# Maximum spread of an impacting ink drop

A spherical drop of dielectric ink, with diameter $D_0$ and speed $V_0$, strikes a flat metal gate at normal incidence. Let $\rho$, $\mu$ and $\gamma$ be the density, viscosity and surface tension of the ink, and $\theta$ its advancing contact angle, measured through the liquid. With

$$
\mathrm{We}=\frac{\rho V_0^2D_0}{\gamma},\qquad 
\mathrm{Re}=\frac{\rho V_0D_0}{\mu},\qquad 
\beta=\frac{D_{\max}}{D_0},
$$

the energy balance gives

$$
\beta=\sqrt{\frac{\mathrm{We}+12}{3(1-\cos\theta)+4\,\mathrm{We}/\sqrt{\mathrm{Re}}}} .
$$

A model with this result has two shapes, a sphere and a disc, and one sheared layer. Its single unknown is $\beta$.

## The model

**Initial state.** The sphere moves uniformly. Its kinetic and surface energies are

$$
E_k=\frac{\pi}{12}\rho V_0^2D_0^3,\qquad E_s=\pi\gamma D_0^2 .
$$

The energy of the dry gate is the zero of surface energy. Gravity and exchange of mass or heat with the surroundings are left out.

**Final state.** At maximum spread the liquid is a disc at rest, with diameter $D_{\max}$ and thickness $h$. Conservation of volume gives

$$
\frac{\pi}{4}D_{\max}^2h=\frac{\pi}{6}D_0^3
\quad\Rightarrow\quad \frac{h}{D_0}=\frac{2}{3\beta^2}.
$$

The top face costs $\gamma$ per area. The wetted face replaces dry gate by a solid–liquid interface, which costs $-\gamma\cos\theta$ per area by Young's relation, with the advancing angle used as the effective angle. The side wall is omitted, so

$$
E_f=\frac{\pi}{4}\gamma D_{\max}^2(1-\cos\theta).
$$

**Dissipation.** Three closure premises define the layer:

1. The velocity parallel to the gate rises linearly from zero to $V_0$ across a thickness $\delta$, and this shear alone dissipates, at the rate $\mu(V_0/\delta)^2$ per volume.
2. The layer has the final area $\pi D_{\max}^2/4$ throughout the spreading time $t_s$. This time is the one in which a column of diameter $D_0/2$ and speed $V_0$ delivers the drop volume:
$$
t_s=\frac{\pi D_0^3/6}{V_0\,\pi(D_0/2)^2/4}=\frac{8D_0}{3V_0}.
$$
3. The thickness is $\delta=2\sqrt{\mu/(\rho a)}$ with strain rate $a=V_0/D_0$, hence $\delta=2D_0/\sqrt{\mathrm{Re}}$.

The dissipated energy is therefore

$$
W=\mu\left(\frac{V_0}{\delta}\right)^2\frac{\pi D_{\max}^2\delta}{4}\,t_s
=\frac{\pi}{3}\,\frac{\rho V_0^2D_0D_{\max}^2}{\sqrt{\mathrm{Re}}}.
$$

## Closed solution

Energy conservation requires $E_k+E_s=E_f+W$. Multiplication by $12/(\pi\gamma D_0^2)$ turns the four terms into

$$
\mathrm{We}+12=3(1-\cos\theta)\,\beta^2+\frac{4\,\mathrm{We}}{\sqrt{\mathrm{Re}}}\,\beta^2 .
$$

Both terms on the right are proportional to $\beta^2$, and the positive root is the stated formula.

## Numbers for a viscous ink

Take a drop of diameter 50 µm at 8 m/s. The model ink has an assumed density of 1000 kg/m³, an assumed viscosity of 0.015 Pa s and an assumed surface tension of 0.03 N/m. Its assumed advancing angle on the gate is 60°. Then $\mathrm{We}=$ 107 and $\mathrm{Re}=$ 26.7.

| Quantity | Value |
|---|---|
| Kinetic energy $E_k$ | 2.09 × 10⁻⁹ J |
| Initial surface energy $E_s$ | 2.36 × 10⁻¹⁰ J |
| Final surface energy $E_f$ | 4.15 × 10⁻¹¹ J |
| Dissipated energy $W$ | 2.29 × 10⁻⁹ J |
| Spread $\beta$ | 1.19 |
| Final diameter $D_{\max}$ | 59.4 µm |
| Disc thickness $h$ | 23.6 µm |
| Layer thickness $\delta$ | 19.4 µm |

The viscous coefficient $4\,\mathrm{We}/\sqrt{\mathrm{Re}}=$ 82.6 exceeds the capillary coefficient $3(1-\cos\theta)=$ 1.50. Dissipation therefore takes a larger share of the energy than the final surface does.

## Comparison with the general balance

For any flow that ends in the same resting disc, let $w=12W/(\pi\gamma D_0^2)$ be the scaled dissipation. Conservation of energy then gives

$$
3(1-\cos\theta)\beta^2+w=\mathrm{We}+12 .
$$

The model supplies $w=4\,\mathrm{We}\,\beta^2/\sqrt{\mathrm{Re}}$ and so reproduces the spread formula identically. Two of its premises can be checked within the same geometry.

**Does the layer fit into the disc?** Substitution of the solution for $\beta$ gives

$$
\frac{h-\delta}{D_0}=\frac{2\left[\mathrm{We}+3\sqrt{\mathrm{Re}}\,(1-\cos\theta)-36\right]}{3\sqrt{\mathrm{Re}}\,(\mathrm{We}+12)} .
$$

The formula is thus consistent with its own layer if

$$
\mathrm{We}+3\sqrt{\mathrm{Re}}\,(1-\cos\theta)\ge 36 .
$$

The left side is 114 for the drop above, and the condition holds.

At 4 m/s, with all other data unchanged, the left side is 32.1 and the condition fails. The sheared layer then fills the disc. Replacing $\delta$ by $h$ in $W$ gives $w=12(\mathrm{We}/\mathrm{Re})\beta^4$, and the balance becomes quadratic in $\beta^2$:

$$
\beta^2=\frac{-3(1-\cos\theta)+\sqrt{9(1-\cos\theta)^2+48(\mathrm{We}/\mathrm{Re})(\mathrm{We}+12)}}{24\,\mathrm{We}/\mathrm{Re}} .
$$

At the lower speed this yields $\beta=$ 1.11, whereas the boundary-layer formula would give 1.12. The full-depth value is lower because confining the same velocity difference to a thinner layer raises the dissipation.

The spread $\beta$ from both formulas is plotted against the impact speed $V_0$, with the drop diameter fixed at 50 µm, the density at 1000 kg/m³, the viscosity at 0.015 Pa s, the surface tension at 0.03 N/m and the advancing angle at 60°. The curves cross at 4.27 m/s, where the layer just fills the disc. The full-depth formula applies below this speed and the boundary-layer formula above it, so the applicable curve is the lower one on each side.

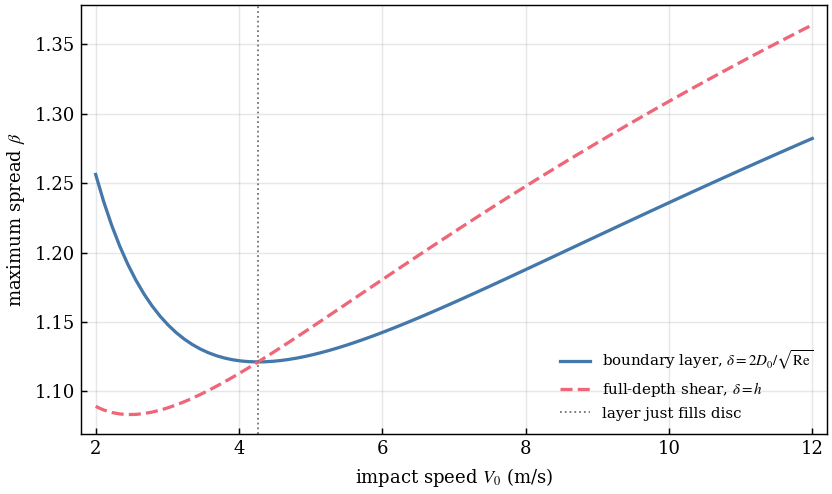

**What does the side wall change?** Its energy $\pi\gamma D_{\max}h$ adds $8/\beta$ to the right side of the scaled balance. Write $\beta_0$ for the spread without the side wall. The balance is now

$$
\left[3(1-\cos\theta)+\frac{4\,\mathrm{We}}{\sqrt{\mathrm{Re}}}\right]\beta^3-(\mathrm{We}+12)\beta+8=0 .
$$

For $(\mathrm{We}+12)\beta_0\ge12\sqrt3$ the largest root, which becomes $\beta_0$ when the side term is removed, is

$$
\beta=\frac{2\beta_0}{\sqrt3}\cos\left[\frac13\arccos\left(-\frac{12\sqrt3}{(\mathrm{We}+12)\beta_0}\right)\right].
$$

For the drop at 8 m/s this gives $\beta=$ 1.15 in place of 1.19, a reduction of 3.0 percent. Omitting the side wall therefore raises the predicted spread of this model drop by leaving out a surface-energy cost.